# Micro-Hall signal of a four-point probe parallel to an edge: margin comments

The result under comment: four collinear point contacts of equal pitch $s$ stand on a conducting sheet, parallel to a straight insulating edge at distance $y$. Then

$$R_B-R_{B'}=\frac{2R_{HS}}{\pi}\left[3\arctan\frac{s}{2y}-\arctan\frac{3s}{2y}\right].$$

Here $R_{HS}$ is the sheet Hall resistance.

## 1. On "$R_B$", "$R_{B'}$" and the sign

The sheet is homogeneous and isotropic, fills the half-plane $\eta>0$, and ends at $\eta=0$. Contacts 1 to 4 stand at $x=0,s,2s,3s$ and $\eta=y$. The magnetic field $B$ points along the normal $\hat{\mathbf n}=\hat{\mathbf x}\times\hat{\boldsymbol\eta}$ when $B>0$.

- In configuration $B$, current $I$ enters at the first contact and leaves at the third, and $R_B=(V_2-V_4)/I$.
- In configuration $B'$, current $I$ enters at the second contact and leaves at the fourth, and $R_{B'}=(V_1-V_3)/I$.

The two configurations exchange the current pair and the voltage pair. With $\mathbf J$ the current per unit width, the local law is

$$E_x=R_SJ_x-R_{HS}J_\eta,\qquad E_\eta=R_SJ_\eta+R_{HS}J_x .$$

For one kind of carrier with charge $q$, sheet density $n_s$ and a single relaxation time, the balance of forces gives $R_{HS}=B/(qn_s)$. For electrons, $R_{HS}$ is positive when $B<0$. That field direction is chosen below. Write $\beta=R_{HS}/R_S$, where $R_S$ is the sheet resistance in the field.

## 2. On "a point contact injects the current $I$"

This phrase fixes the outflow from a contact but leaves the circulation of the current around it open. The electric field settles the latter.

Away from contacts, $\nabla\cdot\mathbf J=0$. The local law gives $(\nabla\times\mathbf E)_n=R_S(\nabla\times\mathbf J)_n+R_{HS}\nabla\cdot\mathbf J$. In the steady state the left side vanishes, so $\mathbf J$ is also free of curl there. Hence, with $z=x+i\eta$, the function $j(z)=J_x-iJ_\eta$ is analytic away from contacts. The local law becomes

$$E_x-iE_\eta=R_S(1-i\beta)\,j(z).$$

Let a contact at $z_0$ be a simple pole, $j\simeq\kappa/(z-z_0)$. Around a small counterclockwise loop,

$$\oint j\,dz=\oint\mathbf J\cdot d\boldsymbol\ell+i\,(\text{outflow})=2\pi i\kappa .$$

An outflow $I$ requires $\operatorname{Re}\kappa=I/2\pi$. A single-valued potential requires that $\mathbf E$ have no circulation, so $(1-i\beta)\kappa$ must be real. Both conditions give

$$\kappa=\frac{I}{2\pi}(1+i\beta).$$

The current therefore spirals out of the contact with circulation $-\beta I$, while the electric field next to the contact is radial to leading order.

## 3. An attempt that is WRONG

**Everything in this comment after the first sentence rests on a faulty step, and its answer is wrong.**

The edge is to be replaced by an image of each contact, with the conjugate strength $\bar\kappa$.

*Wrong step:* "The edge is at distance $y$, so the line of the images is at distance $y$ from the line of the probe." The image of $z_0=x_0+iy$ is then put at $x_0$, and

$$j_{\text{wrong}}(z)=\frac{I}{2\pi}\left[\frac{1+i\beta}{z-x_0-iy}+\frac{1-i\beta}{z-x_0}\right].$$

Multiplication by $R_S(1-i\beta)$ and integration give logarithms and the Hall term

$$\phi_{H,\text{wrong}}=-\frac{IR_{HS}}{\pi}\arg(z-x_0).$$

On the probe line the angle is $\pi/2-\arctan[(x-x_0)/y]$. The logarithms are even in $x-x_0$ and cancel between $B$ and $B'$. The sum over the contacts yields

$$(R_B-R_{B'})_{\text{wrong}}=\frac{2R_{HS}}{\pi}\left[3\arctan\frac{s}{y}-\arctan\frac{3s}{y}\right]\qquad\textbf{(wrong)}.$$

## 4. The symptom

The limit $y\to0$ does not reveal the slip. Both arctangents tend to $\pi/2$, and the wrong expression tends to $2R_{HS}$, just as the right one does.

The edge condition does reveal it. Take zero magnetic field, so $\beta=0$, and evaluate the normal current of $j_{\text{wrong}}$ at $\eta=0$, away from the image point:

$$J_\eta(x,0)=-\operatorname{Im}j_{\text{wrong}}=-\frac{I}{2\pi}\,\frac{y}{(x-x_0)^2+y^2}\neq0 .$$

Its integral along the edge is

$$\int_{-\infty}^{\infty}J_\eta(x,0)\,dx=-\frac I2 .$$

Half of the injected current leaks out through an edge that was declared insulating. In addition, the image sits on the edge itself and feeds current into the sheet from there. The field $j_{\text{wrong}}$ therefore solves a different problem.

## 5. The faulty line

The faulty line is "the line of the images is at distance $y$ from the line of the probe". The distance $y$ separates the probe from the *mirror*. The image lies another $y$ beyond the mirror, at $\bar z_0=x_0-iy$. The two lines are $2y$ apart.

## 6. The mended derivation: one contact

With the image at $\bar z_0$,

$$j(z)=\frac{I}{2\pi}\left[\frac{1+i\beta}{z-z_0}+\frac{1-i\beta}{z-\bar z_0}\right].$$

For real $z$ the two terms are complex conjugates. Their sum is real, so $J_\eta=0$ along the whole edge. The conjugate strength means that the image source has the same sign as the original and the image circulation has the opposite sign.

**Why no other solution competes.** Suppose two solutions have the same poles, vanish at infinity and are real on the edge. Their difference has no poles. By the Schwarz reflection principle it continues to the whole plane as an entire function that vanishes at infinity. By Liouville's theorem it is zero.

Now use $(1-i\beta)(1+i\beta)=1+\beta^2$ and $(1-i\beta)^2=1-\beta^2-2i\beta$:

$$E_x-iE_\eta=\frac{IR_S}{2\pi}\left[\frac{1+\beta^2}{z-z_0}+\frac{1-\beta^2-2i\beta}{z-\bar z_0}\right].$$

The potential is minus the real part of the integral. Up to a constant,

$$\phi(z)=-\frac{IR_S}{2\pi}\Big[(1+\beta^2)\ln|z-z_0|+(1-\beta^2)\ln|z-\bar z_0|+2\beta\arg(z-\bar z_0)\Big].$$

The angle is measured from the image. Inside the sheet the imaginary part of $z-\bar z_0$ is $\eta+y>0$, so the angle stays between $0$ and $\pi$ and the potential is single-valued. On the probe line $\eta=y$, and

$$\arg(z-\bar z_0)=\frac\pi2-\arctan\frac{x-x_0}{2y}.$$

This is where $2y$ enters the result.

## 7. The mended derivation: four contacts

Let current enter at $a$ and leave at $b$, and let the voltage be taken from $c$ to $d$. Put $\vartheta(u)=\arctan(u/2y)$, which is odd. By superposition the angular terms contribute

$$\frac{R_{HS}}{\pi}\left[\vartheta(c-a)-\vartheta(c-b)-\vartheta(d-a)+\vartheta(d-b)\right].$$

For $B$, with $(a,b,c,d)=(0,2s,s,3s)$, the bracket is

$$\vartheta(s)-\vartheta(-s)-\vartheta(3s)+\vartheta(s)=3\vartheta(s)-\vartheta(3s).$$

For $B'$, with $(a,b,c,d)=(s,3s,0,2s)$, it is

$$\vartheta(-s)-\vartheta(-3s)-\vartheta(s)+\vartheta(-s)=-3\vartheta(s)+\vartheta(3s).$$

The logarithms depend on $|x-x_0|$ and give the same value in both configurations:

$$\frac{R_B+R_{B'}}2=\frac{R_S}{2\pi}\left[(1+\beta^2)\ln3+\frac{1-\beta^2}{2}\ln\frac{9s^2+4y^2}{s^2+4y^2}\right].$$

Subtraction removes them and leaves

$$\boxed{R_B-R_{B'}=\frac{2R_{HS}}{\pi}\left[3\arctan\frac{s}{2y}-\arctan\frac{3s}{2y}\right]}$$

**On the order in $R_{HS}$.** No power of $\beta$ was dropped. Under the premises of comments 1 and 2, the difference is linear in $R_{HS}$ at any Hall angle. The terms in $\beta^2$ reside in the mean.

**On the choice of configuration.** If the outer two contacts carry the current and the voltage is taken between the inner two, the bracket is $\vartheta(s)-\vartheta(-2s)-\vartheta(2s)+\vartheta(-s)=0$. That arrangement carries no term linear in $R_{HS}$.

## 8. On "the ohmic part cancels"

The cancellation does not need equal pitches. For contacts at arbitrary points $z_a$ and $z_c$, the logarithms contain $|z_c-z_a|$ and $|z_c-\bar z_a|$. Both are unchanged when $a$ and $c$ are exchanged, since $|z_c-\bar z_a|=|z_a-\bar z_c|$. The ohmic parts of $R_B$ and $R_{B'}$ are thus equal for any four positions, provided that the contacts stay in place between the two readings.

The angular term contains $\arctan[(x_c-x_a)/(\eta_c+\eta_a)]$, which changes sign under the same exchange. Its denominator is the *sum* of the two distances to the edge. For a probe parallel to the edge this sum is $2y$.

## 9. A second road to the factor $2y$

The factor can be found without an image for the Hall term. Work to first order in $\beta$ and write $\phi=\phi_0+\phi_1$. The condition $J_\eta=0$ reads $E_\eta=\beta E_x$ at the edge, hence

$$\partial_\eta\phi_1=\beta\,\partial_x\phi_0\qquad(\eta=0).$$

The correction $\phi_1$ is harmonic in the sheet and has no source at the contacts, because the radial field there is proportional to $1+\beta^2$. The edge is its sole source:

$$\phi_1(x,\eta)=\frac1{2\pi}\int_{-\infty}^{\infty}\partial_\eta\phi_1(x',0)\,\ln\left[(x-x')^2+\eta^2\right]dx'.$$

At zero field, the current pair $a,b$ gives

$$\partial_x\phi_0(x,0)=-\frac{IR_S}{\pi}\left[\frac{x-a}{(x-a)^2+y^2}-\frac{x-b}{(x-b)^2+y^2}\right].$$

The Hall part of the four-point resistance is therefore

$$-\frac{R_{HS}}{2\pi^2}\int_{-\infty}^{\infty}\left[\frac{x-a}{(x-a)^2+y^2}-\frac{x-b}{(x-b)^2+y^2}\right]\ln\frac{(x-c)^2+y^2}{(x-d)^2+y^2}\,dx .$$

To evaluate it, differentiate with respect to $c$ and use

$$\int_{-\infty}^{\infty}\frac{(x-a)(x-c)}{[(x-a)^2+y^2][(x-c)^2+y^2]}\,dx=\frac{2\pi y}{(c-a)^2+4y^2}.$$

Integration over $c$ returns $\arctan[(c-a)/2y]$. The integral vanishes at $c=d$, which fixes the constant, and the bracket of comment 7 follows.

One $y$ comes from the path between current contact and edge, the other from the path between edge and voltage contact. For $s=y$ in configuration $B$, the integral gives a Hall part of 0.130 $R_{HS}$. The mended formula gives 0.130 $R_{HS}$, and the wrong one gives 0.352 $R_{HS}$.

## 10. On the two limits

Near the edge, $\arctan(1/v)=\pi/2-\arctan v$ for $v>0$ gives

$$R_B-R_{B'}=2R_{HS}\left[1-\frac{16}{3\pi}\frac ys+\dots\right].$$

Far away, the terms linear in $s/y$ cancel, and

$$R_B-R_{B'}=\frac{2R_{HS}}{\pi}\left[\left(\frac sy\right)^3-\frac32\left(\frac sy\right)^5+\dots\right].$$

## 11. How far off can the slip be?

Put $u=s/(2y)$ and $f(u)=3\arctan u-\arctan3u$. The right answer is $2R_{HS}f(u)/\pi$ and the wrong one is $2R_{HS}f(2u)/\pi$. The slip therefore amounts to placing the probe at half its distance from the edge. The derivative

$$f'(u)=\frac{24u^2}{(1+u^2)(1+9u^2)}$$

is positive for $u>0$, so the wrong signal is too large at every finite distance. Moreover,

$$f'(2t)=\frac{96t^2}{(1+4t^2)(1+36t^2)}<4f'(t)\qquad(t>0).$$

Since $f(2u)=2\int_0^uf'(2t)\,dt$, it follows that

$$1<\frac{f(2u)}{f(u)}<8 .$$

The lower bound is approached at the edge and the upper bound far away.

## 12. The error for a phosphorus-doped germanium layer

Treat the layer as a model sheet that is electrically isolated from what lies below it, and treat its cleaved edge as straight and insulating. Electrons are taken as the sole carriers, with an assumed sheet density of 10¹⁴ cm$^{-2}$ and an assumed sheet resistance of 200 Ω. The pitch is 10 µm and $|B|$ is 0.5 T. The numbers below belong to this model.

The sheet Hall resistance is $R_{HS}=|B|/(en_s)=$ 3.12 Ω, where $e$ is the elementary charge.

| $y$ (µm) | right $R_B-R_{B'}$ (Ω) | wrong value (Ω) | wrong / right |
|---|---|---|---|
| 2 | 4.24 | 5.20 | 1.23 |
| 10 | 0.811 | 2.20 | 2.71 |
| 50 | 0.0150 | 0.103 | 6.86 |

At $y=$ 10 µm the mean of $R_B$ and $R_{B'}$ is 50.2 Ω, and their difference is 0.811 Ω.

The plot below shows the right and the wrong $R_B-R_{B'}$ against the distance $y$, for the same layer with the pitch held at 10 µm and $|B|$ at 0.5 T. Both curves approach $2R_{HS}$ near the edge and separate as $y$ grows. On the logarithmic axes the wrong curve is the right one moved to twice the distance.

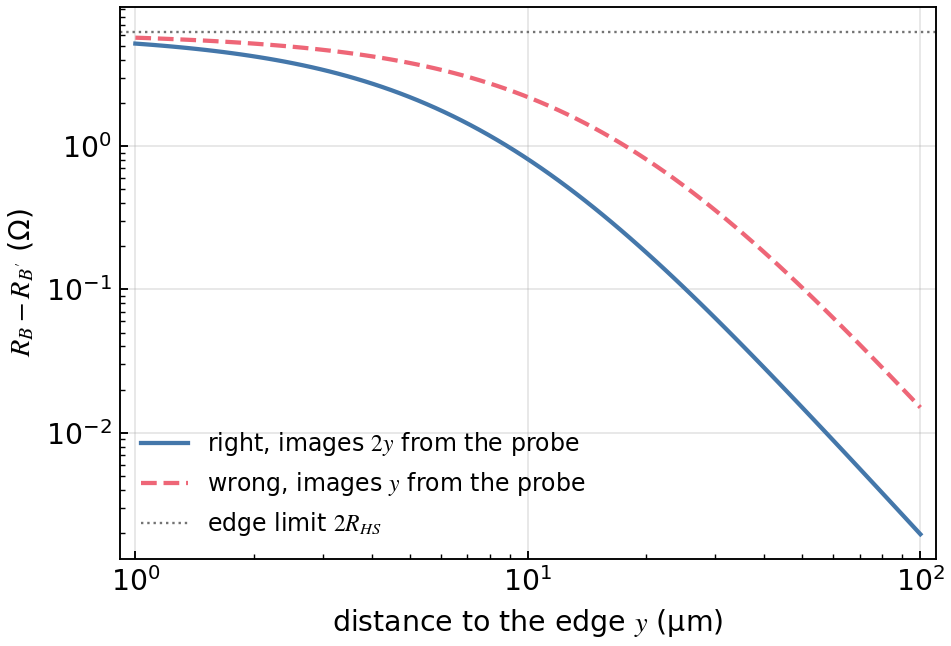

**What the slip does to the carrier density.** Suppose that this difference is read and then inverted with the wrong formula. The inferred $R_{HS}$ is too small by the factor 2.71. It becomes 1.15 Ω, and the inferred sheet density becomes 2.71 × 10¹⁴ cm$^{-2}$ instead of 10¹⁴ cm$^{-2}$.

**What it does to the mobility.** With $R_S$ held fixed, the mobility $R_{HS}/(R_S|B|)$ comes out as 115 cm²/(V s) instead of 312 cm²/(V s). The product of density and mobility is unchanged, so a check of that product against $R_S$ cannot expose the slip.

**What a small error in $y$ does.** Near a given distance the signal varies as $y^{-S}$ with

$$S=\frac{u f'(u)}{f(u)}.$$

At $y=$ 10 µm, $S=$ 1.81. To first order, the relative error of the inferred $R_{HS}$ is $S$ times the relative error of the distance, with the same sign.